\section{Cut window on a line grating}
\label{app:cut}

\subsection{Conventions and result}

A cut removes a piece of one line from a grating of parallel polysilicon gates. The $x$ axis runs across the gates, and its origin is the centre of the gate to be severed, the target. Every gate has width $w$, the pitch is $p$, and $0<w<p$. The lines are perfect: their edges are straight, and width and pitch do not vary. The target therefore fills $-w/2\le x\le w/2$, and its two neighbours are centred at $x=\pm p$.

The cut is a rectangle with two edges parallel to the gates, at $x=a$ and $x=b$ with $a<b$. It removes all polysilicon between these edges and none outside them. Because neither the gates nor these edges change position along the gate direction, the problem has one dimension. Two numbers describe the cut,
\begin{equation}
\delta=\frac{a+b}{2},\qquad c=b-a ,
\label{eq:coords}
\end{equation}
where $\delta$ is the overlay error, the signed displacement of the cut centre from the target centre, and $c$ is the cut width, measured across the gates. The cut width error is $e=c-p$, the deviation from a nominal width $p$.

A cut succeeds if it meets two demands. It must sever, which means that the full width of the target lies inside it. It must also spare, which means that it removes no polysilicon from a neighbour. A cut edge that coincides with a gate edge counts as a success, so the limits below belong to the window.

The result has two parts. First, the width that tolerates the largest overlay error is
\begin{equation}
c_{\rm opt}=p .
\label{eq:opt}
\end{equation}
Second, a cut of width $p+e$ succeeds if and only if
\begin{equation}
|\delta|+\frac{|e|}{2}\le M,\qquad M=\frac{p-w}{2} .
\label{eq:window}
\end{equation}
The margin $M$ is half the gap between adjacent gates.

\subsection{First derivation: edge inequalities}

This route fixes the cut width, finds the overlay error which that width tolerates, and then maximises over the width.

\paragraph{Severing.} From Eq.~(\ref{eq:coords}) the cut edges are
\begin{equation}
a=\delta-\frac c2,\qquad b=\delta+\frac c2 .
\label{eq:edges}
\end{equation}
The target lies inside the cut if and only if $a\le -w/2$ and $b\ge w/2$. Inserting the edges gives $\delta\le (c-w)/2$ and $-\delta\le (c-w)/2$. Together these are
\begin{equation}
|\delta|\le\frac{c-w}{2} .
\label{eq:sever}
\end{equation}

\paragraph{Sparing.} The near edge of the right neighbour is at $x=p-w/2$, and that of the left neighbour is at $x=-p+w/2$. A cut that severs the target is an interval that starts at or left of $-w/2$ and ends at or right of $w/2$. If its right edge passed $p-w/2$, it would contain polysilicon of the right neighbour; if its right edge stops at or before that point, it contains none. The same holds on the left. A severing cut therefore spares both neighbours if and only if $b\le p-w/2$ and $a\ge -p+w/2$. With Eq.~(\ref{eq:edges}) these become
\begin{equation}
|\delta|\le p-\frac{c+w}{2} .
\label{eq:spare}
\end{equation}
Gates beyond the nearest neighbours add no condition, because an interval that contains the target cannot reach them without first crossing a nearest neighbour.

\paragraph{Optimum width.} Both demands hold if and only if $|\delta|\le T(c)$, with the overlay tolerance
\begin{equation}
T(c)=\min\left\{\frac{c-w}{2},\;p-\frac{c+w}{2}\right\} .
\label{eq:tol}
\end{equation}
A width for which $T(c)$ is negative admits no successful cut. The first entry rises with $c$ at slope $1/2$, and the second falls at slope $-1/2$. Their minimum is largest where they are equal:
\begin{equation}
\frac{c-w}{2}=p-\frac{c+w}{2}\quad\Longrightarrow\quad c=p .
\end{equation}
On either side of this width one of the entries is smaller than at the crossing, so the maximum is unique. Its value is $T(p)=(p-w)/2=M$.

\paragraph{Window.} Setting $c=p+e$ in Eq.~(\ref{eq:tol}) gives
\begin{equation}
T(p+e)=\min\left\{M+\frac e2,\;M-\frac e2\right\}=M-\frac{|e|}{2} .
\end{equation}
The condition $|\delta|\le T(p+e)$ is Eq.~(\ref{eq:window}). It implies $|e|\le p-w<p$, so each cut it admits has a positive width.

The two entries also show which demand sets the limit. For $e<0$ the first entry is the smaller one, and a growing overlay error first leaves part of the target uncut. For $e>0$ the second entry is the smaller one, and a growing overlay error first damages a neighbour. The factor $1/2$ arises because a width error at fixed centre moves each edge by half its amount.

\subsection{Second derivation: counting polysilicon}

This route replaces the edge conditions by a count of removed material. It obtains the optimum width from symmetry and convexity, before any tolerance is calculated.

\paragraph{The count.} Let $s(x)=1$ where there is polysilicon and $s(x)=0$ in the gaps. Define
\begin{equation}
G(x)=\int_0^x s(t)\,dt .
\end{equation}
This function never decreases. It is odd because $s$ is even. The interval from $0$ to $p$ holds half of the target and half of a neighbour, so $G(p)=w$. The grating is also mirror symmetric about the middle of the gap, $s(p-x)=s(x)$ for $0\le x\le p$, and hence
\begin{equation}
G(p-x)=G(p)-\int_{p-x}^{p}s(t)\,dt
=w-\int_0^x s(p-t)\,dt=w-G(x) .
\label{eq:mirror}
\end{equation}

\paragraph{Success as a count.} A cut succeeds if and only if
\begin{equation}
G(a)=-\frac w2,\qquad G(b)=\frac w2 .
\label{eq:count}
\end{equation}
To prove this, suppose first that the cut succeeds. The polysilicon it removes on the right of the origin is then the right half of the target, whose width is $w/2$, so $G(b)=w/2$. Conversely, let $G(b)=w/2$. Then $b>0$, because $G\le 0$ for $x\le 0$. Going outward from the origin, the first polysilicon met is the right half of the target. A count of $w/2$ means that this half has been removed completely and that nothing of the neighbour has been removed. The left side follows because $G$ is odd.

\paragraph{Convexity.} Since $G$ never decreases and is continuous, the points at which it takes a given value form a closed interval. The successful pairs $(a,b)$ are therefore the product of two intervals, which is a convex set. The map from $(a,b)$ to $(\delta,e)$ consists of a linear map and a shift, and it preserves convexity. The set $K$ of successful pairs $(\delta,e)$ is thus convex.

\paragraph{Symmetry.} Two maps carry successful cuts into successful cuts. The first is the reflection of the whole cut about the target centre,
\begin{equation}
(a,b)\to(-b,-a):\qquad (\delta,e)\to(-\delta,e) .
\label{eq:symone}
\end{equation}
It preserves Eq.~(\ref{eq:count}) because $G$ is odd. The second reflects each edge about the middle of its own gap,
\begin{equation}
(a,b)\to(-p-a,\;p-b):\qquad (\delta,e)\to(-\delta,-e) .
\label{eq:symtwo}
\end{equation}
Here the new width is $(p-b)-(-p-a)=2p-c$, so the width error changes sign. For a successful cut $b$ and $-a$ lie between $0$ and $p$, since $G(0)=0$ and $G(p)=w$ enclose the value $w/2$. Equation~(\ref{eq:mirror}) then gives $G(p-b)=w-w/2=w/2$ and $G(-p-a)=-G(p-(-a))=-w/2$, so the new cut succeeds as well. Applying both maps in turn shows that $(\delta,e)$ and $(\delta,-e)$ belong to $K$ together.

\paragraph{Optimum width.} Let some width $p+e$ tolerate the overlay error $\delta$. Then $(\delta,e)$ and $(\delta,-e)$ are in $K$, and by convexity so is their midpoint,
\begin{equation}
\frac12(\delta,e)+\frac12(\delta,-e)=(\delta,0) .
\end{equation}
A cut of width $p$ thus tolerates every overlay error that any other width tolerates. This establishes $p$ as an optimum width; its uniqueness follows from the boundary found next.

\paragraph{Window.} Setting $x=p/2$ in Eq.~(\ref{eq:mirror}) gives $G(p/2)=w/2$, so $p/2$ is an allowed position of the right edge. By the same equation, the interval of allowed positions is symmetric about $p/2$. This interval is the gap, and its length is the length $p$ of the range from $0$ to $p$ less the polysilicon $w$ in it. The right edge may therefore be displaced from $p/2$ by at most $M=(p-w)/2$ either way. Since $G$ is odd, the left edge may be displaced from $-p/2$ by the same amount.

The displacements of the left and right edges are
\begin{equation}
\epsilon_L=\delta-\frac e2,\qquad \epsilon_R=\delta+\frac e2 .
\label{eq:eps}
\end{equation}
Take first $\delta\ge0$ and $e\ge0$. Then $|\epsilon_L|\le\epsilon_R$, and both edges are in their gaps if and only if $\delta+e/2\le M$. The symmetries of $K$ carry this condition into the other three quadrants, where $\delta$ and $e$ are replaced by their absolute values. The result is Eq.~(\ref{eq:window}). For $e\ne0$ the tolerated overlay error is $M-|e|/2<M$, so the optimum width $p$ is unique.

\paragraph{Shape and area.} In the plane of $\epsilon_L$ and $\epsilon_R$ the window is a square of side $p-w$. In the plane of $\delta$ and $e$ it is a rhombus with corners at $\delta=\pm M$ and $e=\pm2M$. The Jacobian determinant of Eq.~(\ref{eq:eps}) is 1, so the two areas agree. The tolerance of the first derivation gives the same area,
\begin{equation}
\int_w^{2p-w}2T(c)\,dc=(p-w)^2 .
\end{equation}

\paragraph{Failure at the optimum width.} Over a full period $s$ integrates to $w$. A cut of width $p$ therefore removes a total width $w$ of polysilicon at any overlay error, and the total alone does not decide success. If the overlay error exceeds $M$ by $q$, with $0<q\le w$, one edge lies a distance $q$ inside a neighbour. The cut then takes a strip of width $q$ from that neighbour and, since the total is unchanged, leaves a strip of width $q$ of the target.

\subsection{Gates at 54 nm pitch}

Take $p=54$ nm and an assumed gate width $w=20$ nm. The optimum cut width is 54 nm, and the margin is
\begin{equation}
M=\frac{p-w}{2}=17.0\ {\rm nm} .
\end{equation}
This margin and the numbers below belong to the model with the assumed gate width.

Consider a cut of width 62 nm with an overlay error of 6 nm. Its width error is 8.0 nm, and the left side of Eq.~(\ref{eq:window}) is 10.0 nm. The cut succeeds, with 7.0 nm to spare.

A cut of width 44 nm tolerates an overlay error of 12.0 nm, which is less than $M$. It is narrower than the pitch, so severing sets its limit.

A cut of the optimum width with an overlay error of 20 nm fails. It leaves a strip of the target 3.0 nm wide and removes an equally wide strip from one neighbour.

The severing and sparing limits cross at the optimum width $c=p$, and a cut succeeds if it lies on or below both lines. The lines are the two entries of Eq.~(\ref{eq:tol}), plotted against the cut width for $p=54$ nm and $w=20$ nm. The points mark the successful cut of width 62 nm and the failed cut of width 54 nm.

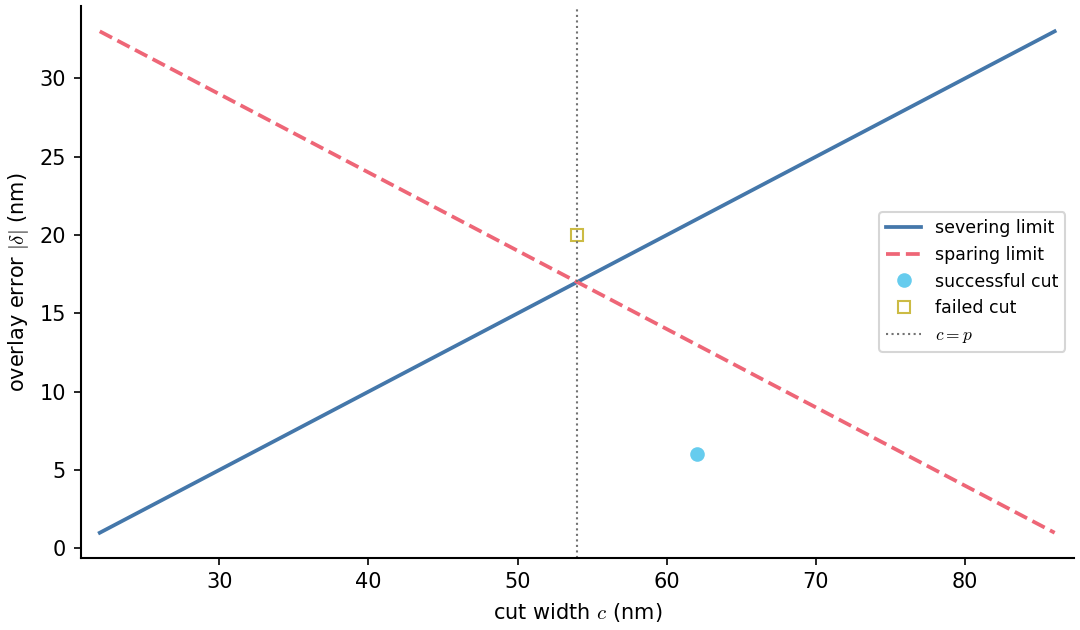

\paragraph{Bounded errors.} Let the intended width be $p+\beta$, where $\beta$ is a deliberate offset, and let the actual width be $p+\beta+\eta$, where $\eta$ is the process error. If $|\delta|\le D$ and $|\eta|\le H$ are the sole limits on the errors, the worst case has $|\delta|=D$ and $\eta=\pm H$ with the sign of $\beta$. Every cut then succeeds if and only if
\begin{equation}
D+\frac{|\beta|+H}{2}\le M .
\end{equation}
An offset of either sign uses up margin, and $\beta=0$ leaves the most for the errors.

\paragraph{Random errors.} Let $\delta$ and $\eta$ be independent, and let $\eta$ have a continuous probability density $g$ that is even and does not increase with $|\eta|$. For a given $|\delta|\le M$ the cut succeeds if $|\beta+\eta|\le L$, with $L=2(M-|\delta|)$. The probability of this is
\begin{equation}
Q(\beta)=\int_{-L-\beta}^{L-\beta}g(\eta)\,d\eta,\qquad
\frac{dQ}{d\beta}=g(L+\beta)-g(L-\beta) .
\end{equation}
For $\beta>0$ we have $|L-\beta|\le L+\beta$, so the derivative is not positive. Since $Q$ is even in $\beta$, it has a maximum at $\beta=0$. This holds for each $\delta$ and therefore also after averaging over $\delta$: no offset gives a higher success probability than the nominal width $p$.

For normal distributions with zero means and standard deviations $\sigma_\delta$ and $\sigma_\eta$, the average over $\delta$ is
\begin{equation}
P(\beta)=\int_0^M \frac{e^{-\delta^2/2\sigma_\delta^2}}{\sqrt{2\pi}\,\sigma_\delta}
\left[{\rm erf}\,\frac{L-\beta}{\sqrt2\,\sigma_\eta}
+{\rm erf}\,\frac{L+\beta}{\sqrt2\,\sigma_\eta}\right]d\delta ,
\end{equation}
where the $e$ in the exponential is the base of natural logarithms. With assumed values $\sigma_\delta=5$ nm and $\sigma_\eta=6$ nm, the failure probability $1-P$ is 0.69\,\% at an intended width of 54 nm. It rises to 4.0\,\% at an intended width of 44 nm.

\subsection{What each route assumes}

\paragraph{Both routes.} The gates have straight, parallel edges, equal widths and a constant pitch, with $0<w<p$. The cut is a single rectangle aligned with the gates, and it removes exactly the polysilicon inside it. Success requires the complete removal of the target within the cut and no removal from a neighbour. Overlay and width errors may have any joint distribution in Eq.~(\ref{eq:window}), since that condition applies to each cut separately.

Neither route requires a width error to be shared equally by the two edges. Any pair of edge displacements can be written as in Eq.~(\ref{eq:eps}), with $\delta=(\epsilon_L+\epsilon_R)/2$ and $e=\epsilon_R-\epsilon_L$. If the right edge alone moves by $t$, then $\delta=t/2$ and $e=t$, and the left side of Eq.~(\ref{eq:window}) is $|t|$. The overlay error must then be that of the actual cut centre.

\paragraph{First derivation.} This route takes as known the positions of four gate edges: the two edges of the target and the near edge of each neighbour. It uses the equal distance of the neighbours from the target to combine the left and right inequalities into conditions on $|\delta|$. It makes no use of the far edges of the neighbours or of gates further out, so Eq.~(\ref{eq:window}) also holds for a group of three gates.

\paragraph{Second derivation.} This route takes as known the distribution of polysilicon between $-p$ and $p$. It uses the mirror symmetry of that distribution about the target centre and about the middle of each gap. The symmetry about the gap brings in the half of each neighbour that faces the target. Convexity rests on $s\ge0$, which keeps $G$ from decreasing. The gap length enters after the optimum width has been established, when the size of the window is determined. The statement that a cut of width $p$ removes a total width $w$ at any overlay error needs one further premise, the periodicity of the grating over the whole range that the cut can reach.